\textbf{Student:} I want to test my Monte Carlo code on a $32\times32$ Ising torus. Why should I trust Kaufman's formula?

\textbf{Lecturer:} Let us state it first. Spins $\sigma=\pm1$ fill $M$ rows and $N$ columns, periodic in both directions. Each couples to its right and lower neighbours with energy $-J\sigma\sigma'$, $J>0$. Put $K=J/k_BT$, $s=\sinh2K$, $c=\cosh2K$. In zero field, Kaufman's theorem reads
\begin{equation}\label{eq:kaufman}
Z=\tfrac12(2s)^{MN/2}(P_1+P_2+P_3+P_4),
\end{equation}
with products over $r=0,\dots,N-1$:
\begin{equation}
\begin{aligned}
P_1&=\prod_r2\cosh\frac{M\gamma_{2r+1}}2, & P_2&=\prod_r2\sinh\frac{M\gamma_{2r+1}}2,\\
P_3&=\prod_r2\cosh\frac{M\gamma_{2r}}2, & P_4&=\prod_r2\sinh\frac{M\gamma_{2r}}2.
\end{aligned}
\end{equation}
Here $\cosh\gamma_l=c^2/s-\cos(\pi l/N)$, with $\gamma_l>0$ for $l\ge1$. But $\gamma_0=\ln(e^{2K}\tanh K)$ is signed: it is negative below $K_c=\frac12\ln(1+\sqrt2)=0.440687$, where $s=1$.

\textbf{Student:} Four products? Show me something I can solve by hand.

\textbf{Lecturer:} Take $N=2$, the narrowest row in which no spin is its own neighbour. Its two spins share two bonds, so the row-to-row transfer matrix is
\begin{equation}
V_{\sigma\sigma'}=\exp[K(2\sigma_1\sigma_2+\sigma_1\sigma_1'+\sigma_2\sigma_2')].
\end{equation}
It commutes with flipping all spins. In the bases $|{++}\rangle\pm|{--}\rangle$, $|{+-}\rangle\pm|{-+}\rangle$ its blocks are
\begin{equation}
V_+=2\begin{pmatrix}ce^{2K}&e^{2K}\\e^{-2K}&ce^{-2K}\end{pmatrix},\qquad
V_-=2s\begin{pmatrix}e^{2K}&0\\0&e^{-2K}\end{pmatrix}.
\end{equation}
Since $V_+$ has trace $4c^2$ and determinant $4s^2$, its eigenvalues are $2se^{\pm\gamma_1}$. Hence
\begin{equation}\label{eq:strip}
Z=\operatorname{Tr}V^M=(2s)^M\,[2\cosh M\gamma_1+2\cosh2MK].
\end{equation}

\textbf{Student:} That is two terms, not four.

\textbf{Lecturer:} For $N=2$ we have $\gamma_3=\gamma_1$ and $\gamma_2=\ln(e^{2K}\coth K)$, so $(\gamma_0+\gamma_2)/4=K$. The addition theorem gives
\begin{equation}
P_1+P_2=4\cosh M\gamma_1,\qquad P_3+P_4=4\cosh2MK.
\end{equation}
Thus \eqref{eq:kaufman} equals \eqref{eq:strip}, with one pair of products for each block.

\textbf{Student:} I'd rather count states. And why not take $|\gamma_0|$? Its cosh is the same.

\textbf{Lecturer:} Count the $2\times2$ torus, with its eight bonds. Two states have energy $-8J$, twelve have zero and two have $8J$, so $Z=12+4\cosh8K$. Kaufman's four terms, in order and with the prefactor, give the same:
\begin{equation}
\begin{aligned}
Z&=8c^4+8(c^4-s^2)+8(c^4-s^2)+8(s^4-1)\\
&=16+32s^2c^2=12+4\cosh8K.
\end{aligned}
\end{equation}
Your $|\gamma_0|$ reverses the last term for $K<K_c$. At $K=0.3$ you would get 47.60 instead of 34.23. As $K\to0$ you would count 32 states where there are 16.

The partition function $Z$ of the $2\times2$ torus is plotted against $K$ on a logarithmic scale, once with the signed $\gamma_0$ and once with your $|\gamma_0|$. The two agree above $K_c=0.4407$, but below it yours leaves the exact curve with a kink, which no finite sum of Boltzmann factors can have. Only the signed $\gamma_0$ passes smoothly through $K_c$ and tends to the number of states as $K\to0$.

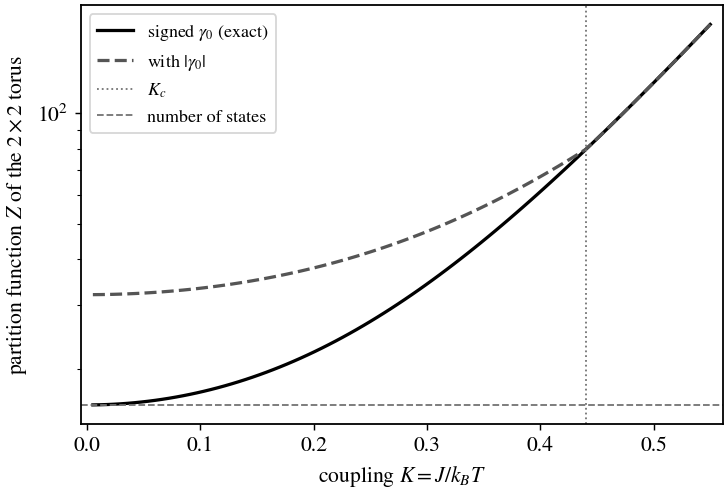

\textbf{Student:} But at $K_c$, where I simulate, $P_4$ vanishes. Surely I can drop it.

\textbf{Lecturer:} The mean energy needs its slope. At $K_c$, $c^2/s=s+1/s$ is stationary, so $d\gamma_l/dK=0$ for $l\ge1$, while $\gamma_0=0$ and $d\gamma_0/dK=4$. Among the products, $P_4$ alone has nonzero slope. The prefactor contributes $\coth2K_c=\sqrt2$ per site, so
\begin{equation}\label{eq:energy}
u\equiv-\frac{\langle E\rangle}{MNJ}=\frac1{MN}\frac{\partial\ln Z}{\partial K}
=\sqrt2+\frac{4\prod_{r=1}^{N-1}2\sinh(M\gamma_{2r}/2)}{N(P_1+P_2+P_3)}.
\end{equation}
For $2\times2$ this gives $\sqrt2+\sqrt2/5$. Counting gives $Z=80$ and $u=8\sinh(8K_c)/80=6\sqrt2/5$, in agreement.

\textbf{Student:} Two columns don't prove anything about thirty-two.

\textbf{Lecturer:} No, there we use the theorem. At $K_c$, equations \eqref{eq:kaufman} and \eqref{eq:energy} yield
\begin{equation}
\begin{array}{c|cc}
M\times N&\ln Z/MN&u\\\hline
2\times2&1.095507&1.697056\\
32\times32&0.930320&1.433658
\end{array}
\end{equation}
Dropping $P_4$ would give $u=\sqrt2$ at both sizes. Your simulation should reproduce $u=1.433658$, and it needs an error bar well below 0.0194 to resolve the fourth product.